# Biaxial strain and donor exchange: limits and scaling

Take two identical P donors on the same fcc sublattice of silicon, separated by $\mathbf R=(X,Y,Z)$. Let $J$ be the triplet energy minus the singlet energy. The Heitler–London model with one common envelope factor $J_{\rm env}(\mathbf R)>0$ for all valley pairs gives

$$J=J_{\rm env}\sum_{\mu\nu}w_\mu w_\nu\cos[(\mathbf k_\mu-\mathbf k_\nu)\cdot\mathbf R],$$

where $w_\mu$ are valley populations. Let $\theta_i=2\pi fN_i$, where $N_i$ counts strained lattice periods along axis $i$ and $f=0.85$ is an assumed, strain-independent valley position. Thus $\theta_z=k_0Z$.

## Which ratios matter?

Tensile (001) strain raises the $x,y$ valleys by $S$ above the $z$ valleys. Assume valley-orbit couplings $-\Delta$ between perpendicular valleys and $-\Delta'$ between opposite ones, with $\Delta,\Delta'>0$.

**Predict:** does $\Delta'$ affect the populations?

In the symmetric basis $(|z\rangle,|xy\rangle)$,

$$H=-\Delta'+\begin{pmatrix}0&-2\sqrt2\,\Delta\\-2\sqrt2\,\Delta&S-2\Delta\end{pmatrix}.$$

It shifts both energies equally, so it drops out. With $s=S/\Delta$,

$$E_0=-\Delta'+\tfrac{\Delta}{2}\left[s-2-\sqrt{(s-2)^2+32}\right].$$

The total $x,y$ population is $p=\partial E_0/\partial S$:

$$p=\tfrac12\left[1-\frac{s-2}{\sqrt{(s-2)^2+32}}\right].$$

Opposite valleys are equally populated, so the double sum is a square:

$$\frac{J}{J_{\rm env}}=\left[(1-p)\cos\theta_z+\tfrac p2(\cos\theta_x+\cos\theta_y)\right]^2.$$

Four dimensionless numbers remain: $s,\theta_x,\theta_y,\theta_z$.

## Small and large strain

**Predict:** how fast does the in-plane oscillation die?

- Small $s$: $p\simeq\frac23-\frac{2s}{27}$.
- Large $s$: $p\simeq\frac8{s^2}+\frac{32}{s^3}$. For $Z=0$, $J/J_{\rm env}\simeq1-\frac8{s^2}(2-\cos\theta_x-\cos\theta_y)$.

As $s\to\infty$,

$$\boxed{J=J_{\rm env}(\mathbf R)\cos^2(k_0Z)}$$

In one plane $Z=0$, so the valley oscillation is gone.

**Where is the crossover?** For $Z=0$ and continuous phases, the bracket runs from $1-2p$ to $1$. Nodes exist for $0\le s\le2$. Above $s=2$ the floor is

$$\left(\frac J{J_{\rm env}}\right)_{\min}=\frac{(s-2)^2}{(s-2)^2+32},$$

which reaches one half at $s=2+4\sqrt2$.

## Small and large displacement

In plane, small phases give $J/J_{\rm env}\simeq1-\frac p2(\theta_x^2+\theta_y^2)$. Large phases keep oscillating between the same bounds.

Vertically, at $p=0$, small $\theta_z$ gives $1-\theta_z^2$.

**Predict:** can a misplaced donor use this expansion?

No. The smallest same-sublattice step is half a period, with $\theta_z=\pi f>1$. Steps of one, two and three half-periods give $\cos^2\theta_z=$ 0.794, 0.345 and 0.0245.

At $\cos\theta_z=0$, the remaining $x,y$ population leaves $J/J_{\rm env}\le p^2\simeq64/s^4$. The crossover to this residue lies at $|\cos\theta_z|\sim p$.

## Numbers for a lithographic plane

For in-plane strain $\varepsilon$ and $\varepsilon_{zz}=-\nu\varepsilon$, $S=\Xi_u(1+\nu)\varepsilon$. Assumed model values are $\Xi_u=9$ eV, $\nu=0.8$ and $\Delta=2$ meV. Nodes disappear above $\varepsilon=0.0247$ %; the floor reaches one half at 0.0945 %.

Donor pairs 28 and 29 periods apart along $[100]$ are compared with the continuous-phase floor as the in-plane strain grows, for $Y=Z=0$ and fixed $f=0.85$, $\Xi_u=9$ eV, $\nu=0.8$ and $\Delta=2$ meV. The two pairs start far apart and draw together towards $J/J_{\rm env}=1$. The floor stays at zero until the nodes disappear, then rises below both curves.

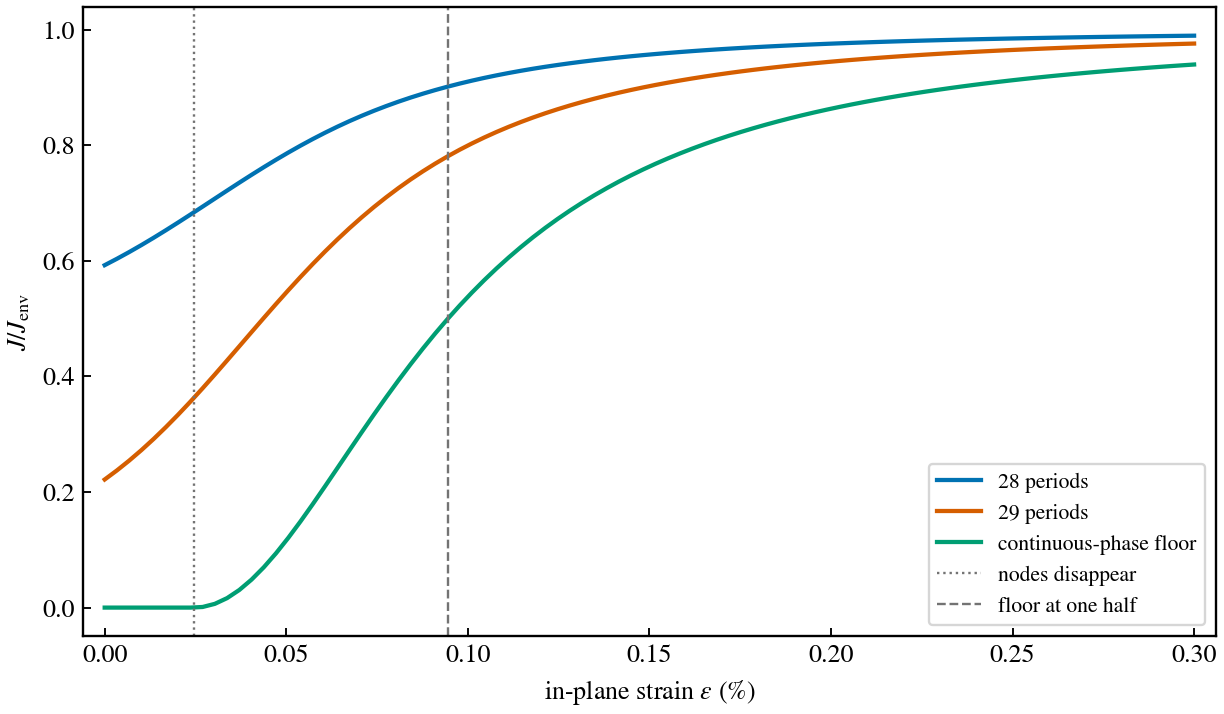

Place the donors 28 or 29 periods apart along $[100]$, with $Y=Z=0$:

| $J/J_{\rm env}$ | no strain | 0.1 % | 1 % |
|---|---|---|---|
| 28 periods | 0.592 | 0.910 | 0.999 |
| 29 periods | 0.222 | 0.799 | 0.998 |
| continuous-phase floor | 0 | 0.538 | 0.995 |

**Final check:** does more strain cure vertical misplacement? No: it drives $p$ to zero, leaving the factor $\cos^2(k_0Z)$.